# One-step and two-step exact decoupling, applied to Li⁺

Decoupling is a unitary change of basis that makes the Dirac matrix block diagonal, so that the electron states follow from a matrix of half the size. It can be carried out as one rotation or as two in succession. The problems below derive the relation between the two results.

**Conventions.** We use Hartree atomic units, with $c$ = 137.036 and energies in $E_h$ measured from the electron rest energy. The upper (large) component is expanded in $n$ orthonormal two-component spinors $\phi_j$, among which $p^2$ is diagonal with elements $k_j^2>0$. The lower (small) component is expanded in the orthonormal functions $\boldsymbol\sigma\cdot\mathbf p\,\phi_j/k_j$, where $\boldsymbol\sigma$ denotes the Pauli matrices. With $k=\mathrm{diag}(k_j)$, the kinetic energy matrix is $T=k^2/2$ and the Dirac matrix is

$$D=\begin{pmatrix}V&ck\\ ck&W-2c^2\end{pmatrix}.\tag{1}$$

Here $V$ and $W$ are the Hermitian matrices of the potential energy in the upper and lower bases. We assume that their spectral norms are below $c^2$. The eigenvectors of $D$ with eigenvalues above $-c^2$ span the *electronic subspace*. Matrix square roots are positive definite, and orders in $1/c$ refer to $c\to\infty$ at fixed basis and potential.

## Problem 1. Decouple in one step

Show that one matrix $X$ gives the lower part of every electronic vector from its upper part. Use it to block-diagonalize $D$.

**Solution.** The upper diagonal block of $D+c^2$ is positive definite and the lower one is negative definite. By the min–max principle, $D+c^2$ has $n$ positive and $n$ negative eigenvalues. A nonzero electronic vector has a positive expectation value of $D+c^2$, so its upper part $a$ cannot vanish. The map from the $n$-dimensional electronic subspace to $a$ is therefore invertible, and the lower part is $Xa$ with a unique *coupling* $X$.

Since $D$ maps this subspace into itself,

$$ck+(W-2c^2)X=X(V+ckX).\tag{2}$$

Define $R=(1+X^\dagger X)^{-1/2}$, $R'=(1+XX^\dagger)^{-1/2}$ and

$$U(X)=\begin{pmatrix}R&-X^\dagger R'\\ XR&R'\end{pmatrix},\qquad C=\begin{pmatrix}1\\ X\end{pmatrix}R.\tag{3}$$

Multiplication shows that $U(X)$ is unitary. Its first block column $C$ spans the electronic subspace and its second spans the orthogonal complement. Hence $U^\dagger DU$ is block diagonal. Its upper block is the *exact two-component* (X2C) Hamiltonian,

$$h_{\rm X2C}=C^\dagger DC=RLR,$$

$$L=V+ckX+X^\dagger ck+X^\dagger(W-2c^2)X.\tag{4}$$

The *normalized elimination of the small component* (NESC) uses the same $X$ and solves $La=\varepsilon(1+X^\dagger X)a$. Substituting $a=Rb$ and multiplying from the left by $R$ gives $h_{\rm X2C}b=\varepsilon b$. Both equations thus yield the $n$ electronic eigenvalues of $D$.

## Problem 2. Decouple in two steps

First apply the rotation that decouples a free electron. Then remove the remaining off-diagonal blocks with a second coupling $Y$.

**Solution.** For $V=W=0$, the electronic solution of (2) is the diagonal matrix

$$X_0=\frac{ck}{\Omega+c^2},\qquad \Omega=\sqrt{c^4+c^2k^2}.$$

Let $U_0=U(X_0)$, with normalizers $R_0$ and $R_0'$ as in (3). In our basis $X_0^\dagger=X_0$ and $R_0'=R_0$. The matrix $B=U_0^\dagger DU_0$ has the blocks

$$\begin{aligned}B_{11}&=\Omega-c^2+R_0(V+X_0WX_0)R_0,\\ B_{22}&=-\Omega-c^2+R_0(W+X_0VX_0)R_0,\\ B_{21}&=B_{12}^\dagger=R_0(WX_0-X_0V)R_0.\end{aligned}\tag{5}$$

A unitary rotation preserves the norm of the potential term, and $\Omega\ge c^2$. The diagonal blocks of $B+c^2$ are therefore again positive and negative definite. By the argument of Problem 1, $B$ has a unique electronic coupling $Y$, which obeys

$$B_{21}+B_{22}Y=Y(B_{11}+B_{12}Y).\tag{6}$$

With $U_1=U(Y)$ and $R_1=(1+Y^\dagger Y)^{-1/2}$, the upper block of $U_1^\dagger BU_1$ is

$$h_{\rm BSS}=R_1\left(B_{11}+B_{12}Y+Y^\dagger B_{21}+Y^\dagger B_{22}Y\right)R_1.\tag{7}$$

We use the names Barysz–Sadlej–Snijders (BSS) and *infinite-order two-component* (IOTC) for this construction, with $Y$ solved from (6) without truncation.

## Problem 3. Compose the couplings

Express $X$ through $X_0$ and $Y$.

**Solution.** The first block column of $U_0U_1$ is

$$C_{\rm BSS}=U_0\begin{pmatrix}1\\ Y\end{pmatrix}R_1=\begin{pmatrix}R_0-X_0^\dagger R_0'Y\\ X_0R_0+R_0'Y\end{pmatrix}R_1.$$

Its $n$ columns are an orthonormal basis of the electronic subspace of $D$. By Problem 1, their upper parts are linearly independent, so the upper block

$$A=(R_0-X_0^\dagger R_0'Y)R_1$$

is invertible, and the lower block equals $XA$. Multiplying the lower block from the right by $A^{-1}$ cancels $R_1$:

$$\boxed{X=(X_0R_0+R_0'Y)(R_0-X_0^\dagger R_0'Y)^{-1}.}\tag{8}$$

The two-step route therefore determines the same $X$ that X2C and NESC use.

## Problem 4. Relate the two Hamiltonians

Show that $h_{\rm BSS}$ and $h_{\rm X2C}$ are unitarily equivalent, and identify the unitary matrix.

**Solution.** Define $Q=R^{-1}A$. Problem 3 gives

$$C_{\rm BSS}=\begin{pmatrix}1\\ X\end{pmatrix}A=CQ.$$

Both $C_{\rm BSS}$ and $C$ have orthonormal columns, so $Q^\dagger Q=1$. Because $R$ is positive definite, $A=RQ$ is the polar decomposition of $A$, its factorization into a positive Hermitian matrix and a unitary one. Inserting $C_{\rm BSS}=CQ$ into $h_{\rm BSS}=C_{\rm BSS}^\dagger DC_{\rm BSS}$ gives

$$\boxed{h_{\rm BSS}=Q^\dagger h_{\rm X2C}\,Q,\qquad Q=(AA^\dagger)^{-1/2}A.}\tag{9}$$

X2C, NESC and IOTC thus share the spectrum as well as the coupling. An X2C eigenvector $b$ corresponds to the BSS eigenvector $Q^\dagger b$, and both represent the same four-component state $Cb$.

## Problem 5. Find the size of $Q-1$

Derive the leading term of $Q-1$ in powers of $1/c$.

**Solution.** As $c\to\infty$, $B/c^2$ tends to $\mathrm{diag}(0,-2)$, whose two eigenvalues are separated. Hence $Y$ tends to zero and has a power series in $1/c$. Reversing the sign of $c$ reverses $X_0$, $B_{21}$ and $Y$, so their series consist of odd powers.

With $X_0=k/(2c)+O(c^{-3})$, the leading terms of (6) are $(Wk-kV)/(2c)$ and $-2c^2Y$. They cancel when

$$Y=\frac{Wk-kV}{4c^3}+O(c^{-5}).$$

It follows that $R_1=1+O(c^{-6})$, while $R_0$ and $R$ are $1+O(c^{-2})$. Therefore

$$A=R_0-\frac{kWk-k^{2}V}{8c^4}+O(c^{-6}).$$

The matrices $R_0$ and $kWk$ are Hermitian, which leaves $A-A^\dagger=[k^2,V]/(8c^4)+O(c^{-6})$.

Since $Q$ tends to 1, write $Q=e^K$ with a small anti-Hermitian $K$. To leading order, $A-A^\dagger=RQ-Q^\dagger R$ equals twice $K$. Thus

$$K=\frac{[T,V]}{8c^4}+O(c^{-6}),\qquad Q=1+O(c^{-4}).\tag{10}$$

Equation (4) gives $h_{\rm X2C}=T+V+O(c^{-2})$. The two Hamiltonian matrices then differ by $[T+V,K]+O(c^{-6})$, although their eigenvalues coincide.

## Problem 6. Add a second electron

Do the two routes give the same two-electron energies when the repulsion is transformed along with $D$? What happens when it is left untransformed?

**Solution.** Let $G$ be the matrix of $1/r_{12}$ between products of four-component basis functions, and let $g$ be its block with all four functions in the upper basis. For either route, the Hamiltonian has the form

$$H=h\otimes1+1\otimes h+\text{repulsion}.$$

Put $Q_2=Q\otimes Q$, which commutes with electron exchange.

*Transformed repulsion.* X2C uses $g_{\rm X2C}=(C\otimes C)^\dagger G\,(C\otimes C)$. BSS replaces $C$ by $CQ$ and obtains $Q_2^\dagger g_{\rm X2C}Q_2$. Together with (9), this gives $H_{\rm BSS}=Q_2^\dagger H_{\rm X2C}Q_2$, so the energies are equal.

*Untransformed repulsion.* Both routes now use $g$. The energy error caused by skipping the transformation is the *picture-change error*. The repulsion does not connect the upper and lower components of an electron, so factors of $X$ enter $g_{\rm X2C}$ in pairs, and $g_{\rm X2C}-g=O(c^{-2})$.

Rotating the BSS Hamiltonian into the X2C basis gives

$$Q_2H_{\rm BSS}Q_2^\dagger=H_{\rm X2C}+Q_{2}\,g\,Q_{2}^\dagger-g.\tag{11}$$

Let $\Psi_0$ be a normalized, nondegenerate eigenstate of the nonrelativistic two-electron Hamiltonian in the same basis. First-order perturbation theory with (10) gives, for the corresponding level,

$$\Delta E=E_{\rm BSS}-E_{\rm X2C}=\langle\Psi_0|[K\otimes1+1\otimes K,\;g]|\Psi_0\rangle+O(c^{-6}).\tag{12}$$

The two routes therefore share the picture-change error at order $c^{-2}$, and their difference is $O(c^{-4})$.

## Problem 7. Build a model of Li⁺

Take a point nucleus with $Z$ = 3. As an assumed model basis, use two s functions with the assumed exponent $\zeta$ = 3 and the radial parts

$$f_1=\tfrac{2}{\sqrt3}\,\zeta^{5/2}\,r\,e^{-\zeta r},\qquad f_2=2\zeta^{3/2}(2-\zeta r)\,e^{-\zeta r}.$$

Find the lowest electronic eigenvalue and $Q$.

**Solution.** For s functions the matrices are diagonal in spin and equal for both spin directions, so $2\times2$ radial matrices suffice. With the weight $r^2dr$, the functions $f_j$ are orthonormal and diagonalize $p^2$, with $k_1=\zeta/\sqrt3$ and $k_2=\sqrt3\,\zeta$. Up to a common phase, the lower radial functions are $s_j=f_j'/k_j$:

$$s_1=2\zeta^{3/2}(1-\zeta r)\,e^{-\zeta r},\qquad s_2=\tfrac{2}{\sqrt3}\,\zeta^{3/2}(\zeta r-3)\,e^{-\zeta r}.$$

Integrating $-Z/r$ in the two bases gives

$$V=-\frac{Z\zeta}{2}\begin{pmatrix}1&1/\sqrt3\\ 1/\sqrt3&3\end{pmatrix},\qquad W=-\frac{Z\zeta}{2}\begin{pmatrix}1&-1/\sqrt3\\ -1/\sqrt3&3\end{pmatrix}.$$

Both norms equal 14.2 $E_h$, below $c^2$ as required.

Solve (2) and (6) by fixed-point iteration, starting from the leading terms of $X$ and $Y$. The solutions satisfy (8). The Dirac matrix, NESC, X2C and BSS all give the lowest electronic eigenvalue -4.50053921 $E_h$.

The polar factor is a plane rotation with $Q_{12}=-Q_{21}=\sin\theta$, and (10) predicts

$$\theta=\frac{Zk_1^3}{4c^4}+O(c^{-6}).$$

This leading term is 1.105 × 10⁻⁸, and the full polar factor (9) gives 1.103 × 10⁻⁸. The off-diagonal element of $h_{\rm BSS}-h_{\rm X2C}$ is −3.30 × 10⁻⁸ $E_h$.

## Problem 8. Compute the Li⁺ ground state

Find the model's ground-state energy by both routes, with and without transforming the repulsion. Compare the difference with (12).

**Solution.** Every pair density is spherical and diagonal in spin. This includes the lower components, because $(\boldsymbol\sigma\cdot\hat{\mathbf r})^2=1$. Angular integration then replaces $1/r_{12}$ by $1/\max(r,r')$:

$$\langle il|g|jm\rangle=\int_0^\infty\!\!\int_0^\infty\frac{f_i(r)f_j(r)\,f_l(r')f_m(r')}{\max(r,r')}\,r^2r'^2\,dr\,dr'.$$

The other blocks of $G$ follow by replacing $f$ with $s$ for either electron or for both. Each Hamiltonian is a $4\times4$ matrix in the space of radial products. Its lowest eigenvector is symmetric under exchange and combines with the spin singlet. The model's energies are:

| Repulsion | X2C energy ($E_h$) | BSS energy ($E_h$) |
|---|---|---|
| Transformed | -7.229450594 | -7.229450594 |
| Untransformed | -7.229330099 | -7.229330077 |

With transformed repulsion the energies coincide. With untransformed repulsion, BSS lies above X2C by 2.20 × 10⁻⁸ $E_h$, or 6.00 × 10⁻⁷ eV. The leading term of (12) gives 2.21 × 10⁻⁸ $E_h$.

The picture-change error of X2C in this model is 1.20 × 10⁻⁴ $E_h$, more than a thousand times the difference between the routes. Close agreement between untransformed X2C and BSS energies therefore does not imply an equally small picture-change error.

## Problem 9. Evaluate the Li⁺ shift without a basis

Keep the leading term of (12) to first order in the repulsion, with both electrons in the hydrogenic 1s orbital $\varphi$. Evaluate it in the model, and again with operators in place of matrices.

**Solution.** For $\zeta=Z$, the radial part of $\varphi$ is $(\sqrt3f_1+f_2)/2$. The model matrices then give $\Delta E$ = 0.0347 $Z^5/c^4$.

For the operators, take $T=-\nabla^2/2$, $V=-Z/r$ and $\rho=\varphi^2=Z^3e^{-2Zr}/\pi$. Let $v$ be the repulsive potential generated by $\rho$. Because $K$ is real and antisymmetric, (12) becomes $-4\int v\,\varphi\,K\varphi\,d^3r$. Use $2\varphi[T,V]\varphi=-\nabla\cdot(\rho\nabla V)$ and integrate by parts:

$$\Delta E=-\frac{1}{4c^4}\int\rho\,\nabla v\cdot\nabla V\,d^3r.$$

Here $dV/dr=Z/r^2$, and Gauss's law gives $dv/dr=-q/r^2$, where $q$ is the fraction of $\rho$ inside the radius $r$. With $x=2Zr$, this fraction is $q=\tfrac{1}{2}x^3\int_0^1t^2e^{-xt}\,dt$. Integrating over $x$ first yields

$$\Delta E=\frac{2Z^5}{c^4}\int_0^\infty\frac{q\,e^{-x}}{x^2}\,dx=\frac{Z^5}{c^4}\int_0^1\frac{t^2\,dt}{(1+t)^2}=\left(\frac{3}{2}-2\ln 2\right)\frac{Z^5}{c^4}.$$

For Li⁺ this is 7.84 × 10⁻⁸ $E_h$, or 3.27 times the model's first-order value. The magnitude of the shift thus depends on the basis, while both evaluations place BSS above X2C when the repulsion is left untransformed.

The operator evaluation writes $\Delta E$ as an integral of $q\,e^{-x}/x^2$ over $x=2Zr$, and the figure compares this integrand with the 1s radial density $dq/dx$, each normalized to unit area and therefore independent of $Z$. The shift arises closer to the nucleus than most of the charge. The region inside the maximum of the radial density at $r=1/Z$ holds only 32% of the charge but supplies 85% of the integral.

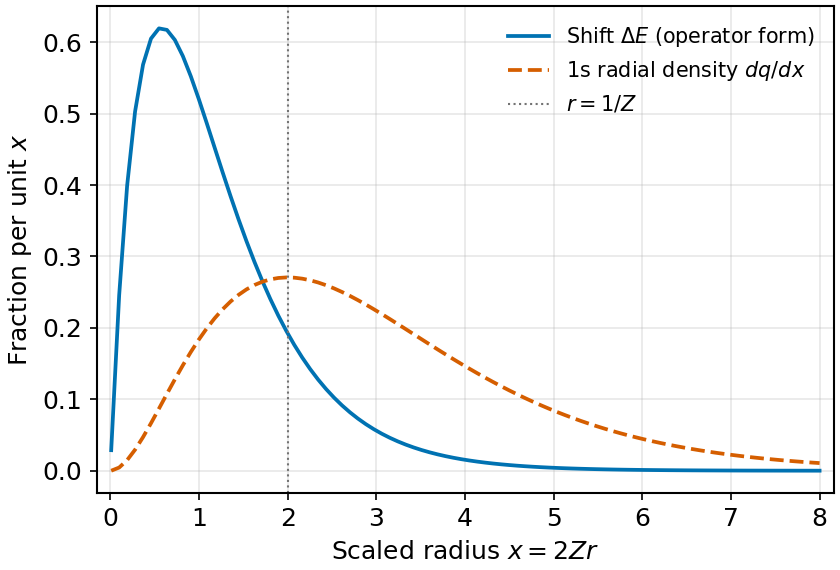

